\section*{Photostriction of a pumped PbTiO$_3$ film from the gap--stress Maxwell relation}

\subsection*{1. Conventions and premises}

I want the strain that electron--hole pairs produce in a ferroelectric film, and the slower strain that a photovoltaic field adds once the circuit is open. The film normal is axis 3, and the spontaneous polarisation points along $+3$. I write $x$ for the strain along 3 and $X$ for the stress along 3. Extension and tension are positive. $P$ is the lattice polarisation, $E$ the macroscopic field, and $n$ the number of electron--hole pairs per volume. Volumes, fields and currents are referred to the dimensions of the film at $P=0$, $X=0$, $n=0$ on the same substrate, and $x$ is counted from that state.

My premises are these.

\begin{enumerate}
\item The substrate holds the in-plane strains fixed, and shear is absent. The film is free to move along 3.
\item Temperature is held fixed, so thermal expansion is outside the calculation.
\item The pump pulse leaves a uniform pair density $n$. I evaluate the strain after the lattice and the sound waves have settled and before $n$ has changed by recombination.
\item The pairs enter the energy through the gap. Their remaining free energy $f(n,T)$ does not depend on $X$ or $P$.
\item The film follows a Landau expansion with a second-order transition. This is a model assumption for the film.
\item During the pump stage the two electrodes are connected, so $E=0$.
\end{enumerate}

Premise 1 fixes which potential I need. Let $F$ be the free energy per volume as a function of the strains and $P$. With the in-plane strains constant,
\begin{equation}
dF = X\,dx + E\,dP .
\end{equation}
I control $X$ rather than $x$, so I pass to $G=F-Xx$, for which
\begin{equation}
dG = -x\,dX + E\,dP .
\end{equation}
The in-plane strains remain in $G$ as fixed parameters. All coefficients below are therefore those of the clamped film.

\subsection*{2. The energy with carriers}

To make one pair, an electron is taken from the valence band edge to the conduction band edge, which costs $E_g$. For $n$ pairs per volume, premise 4 gives
\begin{equation}
G(X,P,n)=G_0(X,P)+n\,E_g(X,P)+f(n,T).
\end{equation}
Since $f$ has no derivative with respect to $X$ or $P$, I drop it. It would add a function of $n$ alone to the derivative $\partial G/\partial n$, and that function vanishes as soon as I differentiate with respect to $X$.

For the lattice I take
\begin{equation}
G_0=\frac a2P^2+\frac b4P^4-QXP^2-\frac s2X^2 ,\qquad b>0 ,
\end{equation}
where $Q$ is the electrostrictive coefficient and $s$ the compliance at fixed $P$. For the gap I take the lowest terms that symmetry allows,
\begin{equation}
E_g=E_{g0}+\eta X+\beta P^2 .
\end{equation}
No term odd in $P$ appears, because reversing $P$ in a crystal whose parent phase is centrosymmetric gives an equivalent state with the same gap. The coefficient $\eta$ is the stress derivative of the gap at fixed $P$. The coefficient $\beta$ multiplies the whole of $P^2$, with no factor $\frac12$, and this choice fixes the factor 2 in the final result.

\subsection*{3. The Maxwell relation}

In the settled film $P$ is not mine to choose. It adjusts to the given $X$, $E$ and $n$. I therefore define
\begin{equation}
\Phi(X,E,n)=G(X,P_*,n)-EP_* ,
\qquad
\left.\frac{\partial G}{\partial P}\right|_{P_*}=E .
\end{equation}
A further term $-\frac12\epsilon_bE^2$, from a constant background permittivity $\epsilon_b$, depends on neither $X$ nor $n$. It can be left out here.

Now I differentiate. $P_*$ changes along with the variables, but its contribution is
\begin{equation}
\left(\frac{\partial G}{\partial P}-E\right)dP_* = 0 ,
\end{equation}
by the equilibrium condition. What is left comes from the explicit dependence:
\begin{equation}
d\Phi=-x\,dX-P_*\,dE+\mathcal E_g\,dn ,
\qquad
\mathcal E_g(X,E,n)\equiv E_g\bigl(X,P_*(X,E,n)\bigr).
\end{equation}
The quantity $\mathcal E_g$ is the gap of the relaxed film, including whatever the polarisation has done in response to stress. Equality of the mixed second derivatives of $\Phi$ gives two relations,
\begin{equation}
\left(\frac{\partial x}{\partial n}\right)_{X,E}
=-\left(\frac{\partial\mathcal E_g}{\partial X}\right)_{E,n},
\qquad
\left(\frac{\partial P_*}{\partial n}\right)_{X,E}
=-\left(\frac{\partial\mathcal E_g}{\partial E}\right)_{X,n}.
\end{equation}
The first is the gap--stress relation. If tension widens the relaxed gap, then adding pairs shortens the film, since the film lowers its energy by moving towards a smaller gap. Integrating from the dark film gives
\begin{equation}
\Delta x=-\int_0^n\left(\frac{\partial\mathcal E_g}{\partial X}\right)_{E,n'}dn' .
\end{equation}
So far the form of $G_0$ has not been used. If the stress derivative is independent of $n'$, the integral reduces to $-n\,\partial\mathcal E_g/\partial X$. Whether it is must be found from the Landau energy.

\subsection*{4. How stress moves the relaxed gap}

The equation of state is
\begin{equation}
\frac{\partial G}{\partial P}=(a-2QX+2\beta n)P+bP^3=E .
\end{equation}
At $E=0$ the polar solution is
\begin{equation}
P_*^2=\frac{-a+2QX-2\beta n}{b},
\end{equation}
which requires the numerator to be positive. The curvature there is
\begin{equation}
\frac{\partial^2G}{\partial P^2}=a-2QX+2\beta n+3bP_*^2=2bP_*^2>0 ,
\end{equation}
so the solution is a minimum.

$P_*^2$ is linear in both $X$ and $n$. In particular,
\begin{equation}
\frac{\partial P_*^2}{\partial X}=\frac{2Q}{b},
\end{equation}
and the chain rule gives the stress derivative of the relaxed gap,
\begin{equation}
\left(\frac{\partial\mathcal E_g}{\partial X}\right)_{E=0,n}
=\eta+\beta\,\frac{\partial P_*^2}{\partial X}
=\eta+\frac{2Q\beta}{b}.
\end{equation}
This is independent of $n$, so the integral of section 3 is immediate:
\begin{equation}
\boxed{\;\Delta x=-\eta n-\frac{2Q\beta n}{b}\;}
\end{equation}
The second term is the polar part. Within the model it is linear in $n$ as long as the polar solution exists.

\subsection*{5. Direct check, and a trap}

I can get the same strain without the Maxwell relation. From $x=-\partial G/\partial X$ at fixed $P$,
\begin{equation}
x=sX+QP_*^2-\eta n .
\end{equation}
The pairs change $P_*^2$ by $-2\beta n/b$, so the term $QP_*^2$ changes by $-2Q\beta n/b$. Together with $-\eta n$ this is the boxed result.

The comparison shows where one can count twice. The derivative $-n\,\partial E_g/\partial X$ has two readings. At fixed $P$ it equals $-\eta n$, and the polar part then has to come from the change of $QP_*^2$. Along the relaxed film it equals $-n(\eta+2Q\beta/b)$, and the polar part is already inside. Adding the change of $QP_*^2$ to the second reading would double the polar strain.

The equation of state also offers a mechanical picture. Moving the carrier term to the right-hand side,
\begin{equation}
(a-2QX)P+bP^3=E-2\beta nP ,
\end{equation}
I see that the pairs act on the polarisation like a field
\begin{equation}
E_n=-2\beta nP .
\end{equation}
For $\beta>0$ it opposes $P$. The polarisation then shrinks, and with $Q>0$ the film contracts.

\subsection*{6. What the second-order premise does}

The coefficient $2Q\beta/b$ contains neither $a$ nor $P_*$. If $Q$, $\beta$ and $b$ do not vary with temperature, the polar strain per pair is the same throughout the polar phase, even though $P_*$ itself changes with $a$.

To see that this rests on the quartic form, I add $\frac c6P^6$ to $G_0$, with $b>0$ and $c>0$. With $u=P_*^2$, equilibrium at $E=0$ becomes
\begin{equation}
a-2QX+2\beta n+bu+cu^2=0 .
\end{equation}
Differentiating with respect to $X$,
\begin{equation}
\frac{\partial u}{\partial X}=\frac{2Q}{b+2cu}.
\end{equation}
The response now depends on $u$, hence on $n$ and on temperature through $a$. The Maxwell relation survives unchanged, but the integral over $n'$ no longer reduces to a product. For $c=0$ the earlier result returns, and I keep $c=0$ from here on.

\subsection*{7. Why the circuit matters during the pump}

I need the linear response to a field for two purposes: to see what premise 6 contributes, and to treat the photovoltaic stage. Around a polar state with polarisation $P_0$ at $X=0$, the curvature found above gives the lattice susceptibility
\begin{equation}
\chi=\frac{\partial P}{\partial E}=\frac1{2bP_0^2}.
\end{equation}
With the background included, the displacement is $D=\epsilon_bE+P$, so the permittivity for small changes is
\begin{equation}
\epsilon=\epsilon_b+\chi .
\end{equation}
The strain follows the polarisation through $QP^2$, and the piezoelectric coefficient is
\begin{equation}
d=\left(\frac{\partial x}{\partial E}\right)_X=2QP_0\chi=\frac{Q}{bP_0}.
\end{equation}
As a check, $d\,E_n=-2Q\beta n/b$ when $E_n$ is taken at $P_0$, which is the polar strain again.

Suppose now that the electrodes are disconnected before the pulse and no charge has yet flowed through the film. Then $D$ is fixed instead of $E$. To first order in $n$,
\begin{equation}
\delta P=\chi(E+E_n),\qquad \epsilon_bE+\delta P=0 .
\end{equation}
Eliminating $E$,
\begin{equation}
\delta P=\chi E_n\,\frac{\epsilon_b}{\epsilon_b+\chi}.
\end{equation}
The polar strain is reduced by the same factor:
\begin{equation}
\Delta x_{\rm polar}^{(D)}=-\frac{2Q\beta n}{b}\,\frac{\epsilon_b}{\epsilon_b+\chi}.
\end{equation}
The shrinking polarisation leaves uncompensated electrode charge, whose field pushes $P$ back up. Connecting the electrodes removes that field. The boxed formula thus belongs to connected electrodes.

\subsection*{8. The slow photovoltaic part}

For the second stage I let the pumped pairs recombine. With the electrodes still connected, I switch on a weak continuous beam and wait until its pair density $n_c$ is steady. The polarisation is then
\begin{equation}
P_c^2=P_0^2-\frac{2\beta n_c}{b},
\end{equation}
where $P_0$ is the dark value, and I use $P_c$ in place of $P_0$ in $\chi$, $\epsilon$ and $d$. At $t=0$ I disconnect the electrodes. I count the photovoltaic strain $x_{\rm pv}$ from this moment, so the constant strain due to $n_c$ drops out.

The light drives a current density $\Gamma\alpha I$ along 3. Here $I$ is the intensity inside the film, $\alpha$ the absorption coefficient and $\Gamma$ the Glass coefficient, positive when the current flows along $+P$. I take $I$ to be uniform through the film. The conductivity under the beam is a constant $\kappa$. With the circuit open the total current, displacement current included, is zero:
\begin{equation}
\frac{dD}{dt}+\kappa E+\Gamma\alpha I=0 .
\end{equation}
Since $n_c$ is constant, $dD/dt=\epsilon\,dE/dt$ for small fields. Hence
\begin{equation}
\epsilon\frac{dE}{dt}+\kappa E=-\Gamma\alpha I,\qquad E(0)=0 .
\end{equation}
The steady solution is
\begin{equation}
E_{\rm pv}=-\frac{\Gamma\alpha I}{\kappa}.
\end{equation}
The deviation $E-E_{\rm pv}$ obeys the homogeneous equation and decays as $e^{-\kappa t/\epsilon}$. It starts at $-E_{\rm pv}$, so
\begin{equation}
E(t)=E_{\rm pv}\left(1-e^{-\kappa t/\epsilon}\right).
\end{equation}
Multiplying by $d$ gives the strain,
\begin{equation}
\boxed{\;x_{\rm pv}(t)=d\,E_{\rm pv}\left(1-e^{-\kappa t/\epsilon}\right),\qquad
E_{\rm pv}=-\frac{\Gamma\alpha I}{\kappa}\;}
\end{equation}
The minus sign says that the accumulated charge builds a field against the current that feeds it. A current along $+P$ therefore gives a contraction when $d>0$.

Two limits separate the roles of the parameters. For $t\ll\epsilon/\kappa$,
\begin{equation}
x_{\rm pv}\simeq-\frac{d\,\Gamma\alpha I}{\epsilon}\,t ,
\end{equation}
which does not contain $\kappa$, since leakage has not yet set in. For $t\gg\epsilon/\kappa$ the strain tends to $dE_{\rm pv}$, which does not contain $\epsilon$. At fixed photovoltaic current, a lower conductivity makes the final strain larger and its approach slower in the same proportion.

\subsection*{9. One numerical illustration}

I take a PbTiO$_3$ film whose cell has the compiled bulk lattice constants $a_{\rm lat}$ = 3.904~\AA\ and $c_{\rm lat}$ = 4.152~\AA\ at 300~K (listed by Wikipedia). For the background I set $\epsilon_b=\epsilon_0\epsilon_\infty$ with the compiled mean high-frequency constant $\epsilon_\infty$ = 6.25 (listed by Jiangang He 2017), and use this mean along axis 3.

The Landau and gap parameters are assumed values for the model film:
\begin{itemize}
\item $P_0$ = 0.7~C\,m$^{-2}$ and $Q$ = 0.07~m$^4$\,C$^{-2}$;
\item $b$ = 1.5~GPa\,m$^8$\,C$^{-4}$;
\item $\beta$ = 0.5~eV\,m$^4$\,C$^{-2}$ and $\eta$ = 0.01~eV\,GPa$^{-1}$.
\end{itemize}

\textit{After the pulse.} The pump leaves $n$ = 0.1~nm$^{-3}$. The reference cell is shorter than $c_{\rm lat}$ by the factor $1+QP_0^2$, because the dark film already carries the strain $QP_0^2$. The density then amounts to 0.612 pairs per hundred cells. With the electrodes connected, the polar part is a contraction of
\begin{equation}
\frac{2Q\beta n}{b}
\end{equation}
= 0.0748~\%. The term $\eta n$ contributes a further contraction of 0.0160~\%, and the total is 0.0908~\%. The $c$ axis shortens by
\begin{equation}
|\Delta c|=\frac{c_{\rm lat}\,|\Delta x|}{1+QP_0^2},
\end{equation}
which is 0.364~pm. The equivalent field $E_n$ has the magnitude 112~kV\,cm$^{-1}$ and points against $P$.

With disconnected electrodes the factor $\epsilon_b/(\epsilon_b+\chi)$ is 0.0752. The polar contraction would then be 0.00562~\%, smaller than the contraction $\eta n$ that is independent of the circuit.

\textit{Under the continuous beam.} I assume $n_c$ = 10¹⁶~cm$^{-3}$, $\Gamma$ = 0.01~nm\,V$^{-1}$, $\alpha$ = 0.01~nm$^{-1}$ and $\kappa$ = 5~nS\,m$^{-1}$. The intensity is 10~mW\,cm$^{-2}$. The beam's own pairs lower $P$ by a fraction 1.09 × 10⁻⁶. The model gives $d$ = 66.7~pm\,V$^{-1}$ and $\epsilon/\epsilon_0$ = 83.1. The photovoltaic field settles at a magnitude of 20.0~kV\,cm$^{-1}$, against $P$, with the time constant $\epsilon/\kappa$ = 0.147~s. At 0.1~s after disconnection the film has contracted by 0.00658~\%, on its way to 0.0133~\%.

Time $t$ after disconnection runs along the horizontal axis, and the curves give $x_{\rm pv}(t)$ for $\kappa$ = 2.5, 5 and 10~nS\,m$^{-1}$, with $n_c$, $\Gamma$, $\alpha$, $I$ and the lattice parameters held at the values above. All three curves leave the origin with the same slope, which does not contain $\kappa$. They then separate: the lower the conductivity, the larger the final contraction and the longer the film takes to reach it.

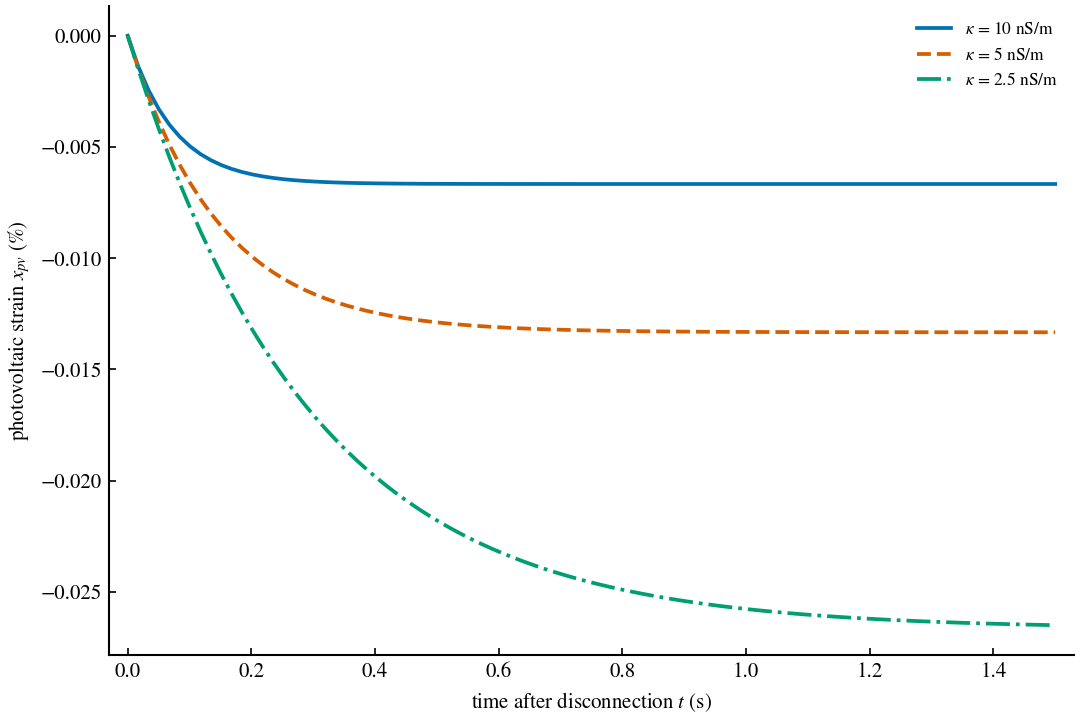

For these assumed parameters the final photovoltaic strain is smaller than the polar strain left by the pulse with connected electrodes. The ratio of the two is
\begin{equation}
\frac{dE_{\rm pv}}{-2Q\beta n/b}=\frac{P_0}{P_c}\,\frac{E_{\rm pv}}{E_n},
\end{equation}
which evaluates to 0.178. Apart from the factor $P_0/P_c$, the comparison between the fast polar strain and the slow photovoltaic strain is a comparison of two fields acting on the same polarisation.